## A ramp-slope bound on crosstalk noise in an RC tree

A wire held low by its driver, the *victim*, receives current through its coupling capacitances whenever neighbouring wires, the *aggressors*, rise. This section derives an upper bound on the resulting noise voltage at every node of a branched victim. The bound contains the resistances of the victim, its coupling capacitances and the largest slope of the aggressor voltages.

### Premises and statement

The victim has $N$ nodes, numbered $1,\dots,N$, with voltages $V_j(t)$ measured from ground, which is node $0$. A dot denotes a time derivative. The circuit consists of lumped, linear, time-independent resistors and capacitors, and it satisfies four premises.

**P1. Resistive tree.** The driver is a resistance $r_1=R_d>0$ between node 1 and ground. Every other node $j$ is joined by a resistance $r_j>0$ to one parent node $p(j)$, with $1\le p(j)<j$, and we set $p(1)=0$. The resistor between $j$ and $p(j)$ is called branch $j$. There are no other resistors, so each node has a unique resistive path to ground, and this path includes the driver.

**P2. Capacitances.** Node $j$ has a capacitance $C_{gj}\ge0$ to ground, which includes any receiver input, and a coupling capacitance $C_{cj}\ge0$ to an aggressor. The sum $C_j=C_{gj}+C_{cj}$ is positive at every node, and at least one $C_{cj}$ is positive. No capacitor joins two victim nodes.

**P3. Aggressors.** The voltage $u_j(t)$ on the aggressor side of the capacitor $C_{cj}$ is a prescribed, continuous, piecewise continuously differentiable function. For $t\ge0$ it rises monotonically with slope at most $S>0$, so that $0\le\dot u_j\le S$. The waveforms at different nodes may differ in shape and timing.

**P4. Initial rest.** All $V_j(0)=0$.

To describe the paths, let $P_{kb}=1$ if branch $b$ lies on the path from node $k$ to ground, and $P_{kb}=0$ otherwise. The *shared resistance* of nodes $k$ and $j$ is the sum over the branches common to both paths:

$$R_{kj}=\sum_{b=1}^{N}P_{kb}\,r_b\,P_{jb}. \tag{1}$$

Branch 1 lies on every path, so $R_{kj}$ includes the driver resistance and $R_{kj}\ge R_d$. We shall prove that, at every node and every finite time $t\ge0$,

$$0\le V_k(t)<B_k,\qquad B_k\equiv S\sum_{j=1}^{N}R_{kj}\,C_{cj}, \tag{2}$$

and that $V_k(t)\to B_k$ as $t\to\infty$ when all aggressors follow an endless ramp of slope $S$. By P2 and P3, every $B_k$ is positive.

Inequalities between vectors or matrices are meant entry by entry. The identity matrix is $I$, the column of ones is $\mathbf 1$, and the column of coupling capacitances $C_{cj}$ is $\mathbf c$. In this notation the bounds form the vector $\mathbf B=S\,R\,\mathbf c$.

### Step 1. The node equations

Count the current in branch $b$ as positive when it flows from node $b$ towards its parent. Ohm's law gives $i_b=(V_b-V_{p(b)})/r_b$, with $V_0=0$. Current leaves node $j$ through branch $j$ and through the two capacitors, and it enters through the branches of the children of $j$, the nodes $l$ with $p(l)=j$. Kirchhoff's current law therefore reads

$$C_{gj}\dot V_j+C_{cj}\left(\dot V_j-\dot u_j\right)+i_j-\sum_{l:\,p(l)=j}i_l=0. \tag{3}$$

Introduce the $N\times N$ incidence matrix $A$, whose row $b$ has $+1$ in column $b$, has $-1$ in column $p(b)$ if $p(b)\ne0$, and is zero elsewhere. Then $(A\mathbf V)_b=V_b-V_{p(b)}$ is the voltage across branch $b$. With $\Lambda=\mathrm{diag}(r_1,\dots,r_N)$, the branch currents are $\mathbf i=\Lambda^{-1}A\mathbf V$. Column $j$ of $A$ has $+1$ in row $j$ and $-1$ in the row of each child of $j$, so the last two terms of (3) equal $(A^{\mathsf T}\mathbf i)_j$. Moving the aggressor term to the right gives

$$C\dot{\mathbf V}+G\mathbf V=\mathbf f(t),\qquad f_j=C_{cj}\,\dot u_j,\qquad G=A^{\mathsf T}\Lambda^{-1}A, \tag{4}$$

where $C=\mathrm{diag}(C_1,\dots,C_N)$. The matrix $C$ is diagonal because no capacitor joins two victim nodes. Each coupling capacitor enters (4) twice: it adds to the capacitance of its node, and it injects a current $f_j$, which by P3 lies between $0$ and $SC_{cj}$.

Two properties of the conductance matrix $G$ will be needed. First, $G_{kj}=\sum_b A_{bk}A_{bj}/r_b$ for $k\ne j$ equals $-1/r_b$ if a branch $b$ joins the two nodes, and zero otherwise. Second, equal voltages on all nodes put a voltage across the driver and across no other branch, so $A\mathbf 1=\boldsymbol\delta_1$, the unit vector of node 1. Since the first row of $A$ is $\boldsymbol\delta_1^{\mathsf T}$, we have

$$G_{kj}\le0\quad(k\ne j),\qquad G\mathbf 1=\frac{\boldsymbol\delta_1}{R_d}. \tag{5}$$

### Step 2. The inverse of the conductance matrix

Add the branch voltages along the path from node $k$ to ground. The voltage of each intermediate node appears once with each sign and cancels, leaving

$$\sum_b P_{kb}\left(V_b-V_{p(b)}\right)=V_k .$$

This holds for any vector $\mathbf V$, so $PA=I$. The square matrix $A$ is thus invertible, with $A^{-1}=P$. Inverting the product in (4) and comparing with (1) gives

$$G^{-1}=A^{-1}\Lambda\,(A^{\mathsf T})^{-1}=P\Lambda P^{\mathsf T}=R. \tag{6}$$

In circuit terms, a steady unit current injected at node $j$ flows to ground along the path of $j$. Node $k$ is raised by the voltage drops on those branches of that path that also belong to its own, and these drops add up to $R_{kj}$.

The matrix $G$ is symmetric by its form in (4). It is also positive definite: for a real vector $\mathbf x\ne0$ the vector $A\mathbf x$ is nonzero, and so

$$\mathbf x^{\mathsf T}G\,\mathbf x=\sum_b\frac{(A\mathbf x)_b^2}{r_b}>0 .$$

### Step 3. The solution and the sign of its kernel

Define $M=C^{-1}G$ and the propagator $E(t)=\exp(-Mt)$. Multiplying (4) by $\exp(Mt)\,C^{-1}$ turns it into

$$\frac{d}{dt}\left[\exp(Mt)\,\mathbf V\right]=\exp(Mt)\,C^{-1}\mathbf f(t).$$

Integrate from $0$ to $t$, use P4, and multiply by $E(t)$. In components the result is

$$V_k(t)=\sum_j\int_0^t H_{kj}(t-s)\,C_{cj}\,\dot u_j(s)\,ds,\qquad H(t)=E(t)\,C^{-1}. \tag{7}$$

The kernel $H_{kj}(t)$ is the voltage at node $k$ a time $t$ after a unit charge has been placed on node $j$ of the resting network.

To replace $\dot u_j$ in (7) by its upper limit, we need the sign of this kernel. Let $\gamma$ be the largest diagonal entry of $M$, and put $Q=\gamma I-M$. The diagonal entries of $Q$ are non-negative by the choice of $\gamma$. Its off-diagonal entries are $-G_{kj}/C_k$, because $C$ is diagonal, and they are non-negative by (5). Hence $Q\ge0$, and every power of $Q$ is non-negative as well, since its entries are sums of products of non-negative numbers. The matrix $\gamma I$ commutes with $Q$, so the exponential factorises:

$$E(t)=e^{-\gamma t}\exp(Qt)=e^{-\gamma t}\sum_{n=0}^{\infty}\frac{t^n}{n!}\,Q^n\;\ge\;e^{-\gamma t}I\qquad(t\ge0). \tag{8}$$

The inequality follows by dropping the non-negative terms with $n\ge1$. Thus every entry of $E(t)$ is non-negative, and its diagonal entries are strictly positive. Because $C_j>0$, also $H_{kj}(t)=E_{kj}(t)/C_j\ge0$. A positive charge placed on one node cannot drive any node negative at a later time.

### Step 4. Decay and time integral of the kernel

The matrix $K=C^{-1/2}GC^{-1/2}$ is symmetric and positive definite, because $G$ is. By the spectral theorem it has an orthonormal set of eigenvectors with positive eigenvalues. Write these eigenvalues as $1/\tau_n$, with $\tau_1\ge\tau_2\ge\dots\ge\tau_N>0$. Since $M=C^{-1/2}KC^{1/2}$, the same similarity transformation applies to each term of the exponential series, and

$$E(t)=C^{-1/2}\exp(-Kt)\,C^{1/2}. \tag{9}$$

Each entry of $E(t)$ is therefore a linear combination of the decaying functions $e^{-t/\tau_n}$, and $E(t)\to0$ as $t\to\infty$. The time constants $\tau_n$ are the eigenvalues of $M^{-1}=RC$. Their sum is the trace of this matrix, which limits the slowest of them:

$$\tau_1\le\sum_n\tau_n=\sum_jR_{jj}C_j\equiv\tau_\Sigma. \tag{10}$$

The propagator obeys $\dot E=-EM$. Integrating this equation from $E(0)=I$ gives $\int_0^tE\,ds=[I-E(t)]M^{-1}$. Multiply on the right by $C^{-1}$ and use $M^{-1}C^{-1}=G^{-1}=R$:

$$\int_0^tH(s)\,ds=\left[I-E(t)\right]R,\qquad\int_0^\infty H_{kj}(s)\,ds=R_{kj}. \tag{11}$$

The shared resistance is thus the total area under a non-negative impulse response.

### Step 5. The bound

In each integrand of (7), the factor $H_{kj}(t-s)\,C_{cj}$ is non-negative by Step 3, and the factor $\dot u_j(s)$ lies between $0$ and $S$ by P3. Replacing the slope by $0$ cannot increase the integral, and replacing it by $S$ cannot decrease it. After the change of variable $t-s\to s$ we have

$$0\le V_k(t)\le S\sum_jC_{cj}\int_0^tH_{kj}(s)\,ds\equiv W_k(t). \tag{12}$$

Equation (11) and the definition $\mathbf B=SR\,\mathbf c$ give the right-hand side in closed form:

$$\mathbf W(t)=\left[I-E(t)\right]SR\,\mathbf c=\mathbf B-E(t)\,\mathbf B. \tag{13}$$

All entries of $\mathbf B$ are positive, so (8) implies $[E(t)\mathbf B]_k\ge e^{-\gamma t}B_k>0$. Therefore $W_k(t)<B_k$ at every finite time. Combining this with (12),

$$\boxed{\;0\le V_k(t)\le W_k(t)<S\sum_jR_{kj}\,C_{cj}\;}$$

which proves (2).

The two halves of P3 played separate parts. The condition $\dot u_j\ge0$ gave the lower limit, and the condition $\dot u_j\le S$ gave the upper limit. The upper limit therefore survives if the aggressors are not monotonic. Equation (7) is linear, so reversing the sign of every $u_j$ reverses the sign of every $V_k$. It follows that aggressors which rise and fall in any pattern with $|\dot u_j|\le S$ produce $|V_k(t)|<B_k$.

### Step 6. The endless ramp

Let every aggressor follow $u_j(t)=u_j(0)+St$ for all $t\ge0$. The replacement made in (12) then changes nothing, so $\mathbf V(t)=\mathbf W(t)$. The endless ramp is thus the worst admissible excitation at all nodes and all times at once. Differentiating (13) and using $M\mathbf B=SC^{-1}GR\,\mathbf c=SC^{-1}\mathbf c$ gives

$$\dot{\mathbf W}=E(t)\,M\mathbf B=S\,E(t)\,C^{-1}\mathbf c\ge0 .$$

The ramp response rises without overshoot, and since $E(t)\to0$ it tends to $\mathbf B$. In this limit the victim voltages are constant, each coupling capacitor carries the current $SC_{cj}$, and (4) reduces to $G\mathbf B=S\mathbf c$. No number smaller than $B_k$ can bound $V_k$ for all admissible aggressors and all times, so $B_k$ is the least upper bound.

The rate of approach follows from (9), which gives

$$B_k-W_k(t)=C_k^{-1/2}\left[\exp(-Kt)\,C^{1/2}\mathbf B\right]_k .$$

A component of a vector is no larger than the Euclidean length of the vector. Expansion in the orthonormal eigenvectors of $K$ shows that $\exp(-Kt)$ multiplies a length by at most $e^{-t/\tau_1}$. The length of $C^{1/2}\mathbf B$ is $(\sum_jC_jB_j^2)^{1/2}$. Dividing by $B_k$, we obtain

$$0<1-\frac{W_k(t)}{B_k}\le\beta_k\,e^{-t/\tau_1},\qquad\beta_k=\left(\frac{\sum_jC_jB_j^2}{C_kB_k^2}\right)^{1/2}. \tag{14}$$

The factor $\beta_k$ does not depend on $S$. By (10), the inequality remains true with $\tau_\Sigma$ in place of $\tau_1$, and in that form it needs no eigenvalue.

### Step 7. An edge of finite height

Now let all aggressors share one waveform $u(t)$ that rises linearly through a swing $U$ in a time $T$ and then stays constant. This edge satisfies P3 with $S=U/T$, so

$$B_k=\frac{U\theta_k}{T},\qquad\theta_k\equiv\sum_jR_{kj}C_{cj},$$

where $\theta_k$ is a time fixed by the network. Up to $t=T$ the edge coincides with the endless ramp. By (7), the response up to that time coincides too, so the peak noise $V_k^{\max}$ is at least $W_k(T)$.

The finite swing supplies a second upper limit. From (5),

$$\frac{d}{dt}\left[E(t)\mathbf 1\right]=-E(t)\,C^{-1}G\mathbf 1=-\frac{H(t)\,\boldsymbol\delta_1}{R_d}\le0 ,$$

and since $E(0)\mathbf 1=\mathbf 1$, it follows that $E(t)\mathbf 1\le\mathbf 1$. Let $\kappa$ be the largest of the ratios $C_{cj}/C_j$. Then $C^{-1}\mathbf c\le\kappa\mathbf 1$, and the non-negativity of $E$ gives $E(t)C^{-1}\mathbf c\le\kappa\mathbf 1$. For a common rising waveform, (7) becomes

$$V_k(t)=\int_0^t\left[E(t-s)\,C^{-1}\mathbf c\right]_k\dot u(s)\,ds\le\kappa\int_0^t\dot u(s)\,ds\le\kappa U. \tag{15}$$

The peak is therefore bracketed:

$$W_k(T)\le V_k^{\max}\le\min\left(\frac{U\theta_k}{T},\;\kappa U\right). \tag{16}$$

For slow edges, (14) shows that $V_k^{\max}/B_k$ tends to 1 as $T/\tau_1\to\infty$, with a shortfall of at most $\beta_ke^{-T/\tau_1}$. For $T<\theta_k/\kappa$, the slope bound still holds, but the limit $\kappa U$ is the smaller of the two.

### Step 8. Evaluation on the tree, and parameter variations

Insert (1) into (2) and exchange the order of summation:

$$B_k=S\sum_bP_{kb}\,r_b\,D_b,\qquad D_b=\sum_jP_{jb}\,C_{cj}. \tag{17}$$

Here $D_b$ is the total coupling capacitance of the nodes whose paths to ground pass through branch $b$. These nodes are $b$ itself and the subtrees of its children. The path of node $b$ consists of branch $b$ and the path of its parent. Hence

$$D_b=C_{cb}+\sum_{l:\,p(l)=b}D_l,\qquad B_b=B_{p(b)}+S\,r_bD_b,\qquad B_0=0. \tag{18}$$

One pass from the leaves to the driver gives all $D_b$, and one pass back gives all $B_b$, with a number of operations proportional to $N$. The increments in (18) are non-negative, so the bound does not decrease along any path leading away from the driver.

The ground capacitances are absent from (17). They affect the approach to the bound through $M$, but not its value. The sensitivities to the other elements are

$$\frac{\partial B_k}{\partial r_b}=S\,P_{kb}D_b\ge0,\qquad\frac{\partial B_k}{\partial C_{cj}}=S\,R_{kj}>0. \tag{19}$$

A resistance off the path of node $k$ has no influence on $B_k$, whereas a coupling capacitance anywhere in the tree raises it. If each element is known to lie in an interval, the signs in (19) show that the bound evaluated at the upper ends covers every combination of values. In particular, each term of (17) contains one resistance and one coupling capacitance. If these exceed their nominal values by fractions of at most $\epsilon_r$ and $\epsilon_c$, then

$$V_k(t)<(1+\epsilon_r)(1+\epsilon_c)\,B_k^{\mathrm{nominal}}. \tag{20}$$

### Numerical illustration: a branched copper net with two receivers

Consider a model of a copper net in which a trunk divides into a short and a long branch, each ending at a receiver. All its parameters are assumed values, and the results are those of the model.

The wires have an assumed effective resistivity $\rho$ of 30 Ω·nm, a width $w$ of 50 nm and a height $h$ of 100 nm. The trunk is 100 µm long, and the branches are 50 µm and 150 µm long. The capacitances per unit length are 0.1 fF/µm to ground and 0.08 fF/µm to an aggressor that runs beside all three sections. The driver resistance is 500 Ω, and each receiver adds 1 fF to ground. At every coupling point the aggressor rises linearly by 0.8 V in 200 ps, so $S$ is 4 mV/ps.

Node 1 is the driver output, node 2 is the fork, node 3 is the receiver on the short branch, and node 4 is the receiver on the long branch. Thus $p(2)=1$ and $p(3)=p(4)=2$. A section of length $L$ is represented by a resistance $\rho L/(wh)$, with half of each of its capacitances assigned to either end. This four-node circuit satisfies P1 and P2, and it starts at rest. Equation (1) gives

$$R=\begin{pmatrix}r_1&r_1&r_1&r_1\\ r_1&r_1+r_2&r_1+r_2&r_1+r_2\\ r_1&r_1+r_2&r_1+r_2+r_3&r_1+r_2\\ r_1&r_1+r_2&r_1+r_2&r_1+r_2+r_4\end{pmatrix}.$$

The element values and the results of the two passes (18) are as follows.

| Node $j$ | $r_j$ (Ω) | $C_{cj}$ (fF) | $C_j$ (fF) | $D_j$ (fF) | $\theta_j$ (ps) | $B_j$ (mV) |
|---|---|---|---|---|---|---|
| 1, driver output | 500 | 4.0 | 9.0 | 24.0 | 12.0 | 48.0 |
| 2, fork | 600 | 12.0 | 27.0 | 20.0 | 24.0 | 96.0 |
| 3, near receiver | 300 | 2.0 | 5.5 | 2.0 | 24.6 | 98.4 |
| 4, far receiver | 900 | 6.0 | 14.5 | 6.0 | 29.4 | 117.6 |

Written out from (2), the bound at the near receiver is

$$B_3=S\left[r_1C_{c1}+(r_1+r_2)(C_{c2}+C_{c4})+(r_1+r_2+r_3)\,C_{c3}\right].$$

The term in $C_{c4}$ contributes 26.4 mV, or 27 % of the total. It comes from current that is injected at the other receiver and returns to ground through the shared trunk and driver.

The slowest time constant, obtained from the eigenvalues of $M$, is 58.6 ps, below the limit $\tau_\Sigma$ of 70.9 ps set by (10). At the end of the edge, (13) gives 95.2 mV at the near receiver and 113.6 mV at the far receiver. By (16), the peaks therefore reach at least 96.8 % and 96.6 % of their bounds. At the far receiver the shortfall $1-W_4(T)/B_4$ is 3.4 %, within the 5.3 % allowed by (14).

Changing the rise time at fixed swing gives the following brackets for the peak at the far receiver. Here $\kappa$ is 0.444, and the two upper limits in (16) cross at a rise time of 66.2 ps.

| $T$ (ps) | Lower limit $W_4(T)$ (mV) | Slope bound $B_4$ (mV) | Swing limit $\kappa U$ (mV) |
|---|---|---|---|
| 50 | 263.8 | 470.4 | 355.6 |
| 200 | 113.6 | 117.6 | 355.6 |
| 400 | 58.7 | 58.8 | 355.6 |

For the fastest edge the swing limit is the tighter one. For the slowest edge the peak is at least 99.9 % of the slope bound.

The lower limit $W_4(T)$ merges with the slope bound for slow edges and levels off below the swing limit for fast ones, so the bracket is widest where the two upper limits cross, at 66.2 ps. The curves show the three limits in (16) at the far receiver against the rise time, on logarithmic axes, for the nominal element values and a fixed swing of 0.8 V. At every rise time the peak noise lies between $W_4(T)$ and the smaller of the two upper limits.

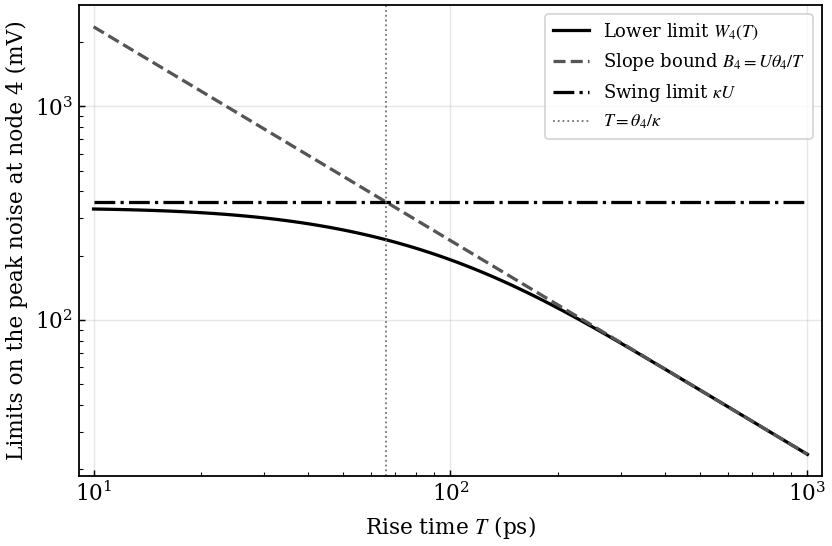

Finally, return to the slope of 4 mV/ps and assume that every resistance and every coupling capacitance may exceed its nominal value by up to 10 %. Equation (20) then limits the noise to 119 mV at the near receiver and 142 mV at the far receiver. Both values lie below an assumed noise margin of 150 mV. The model net meets this margin for every combination of element values within the tolerances, for any ground capacitances allowed by P2, and for all aggressor waveforms whose slopes do not exceed $S$.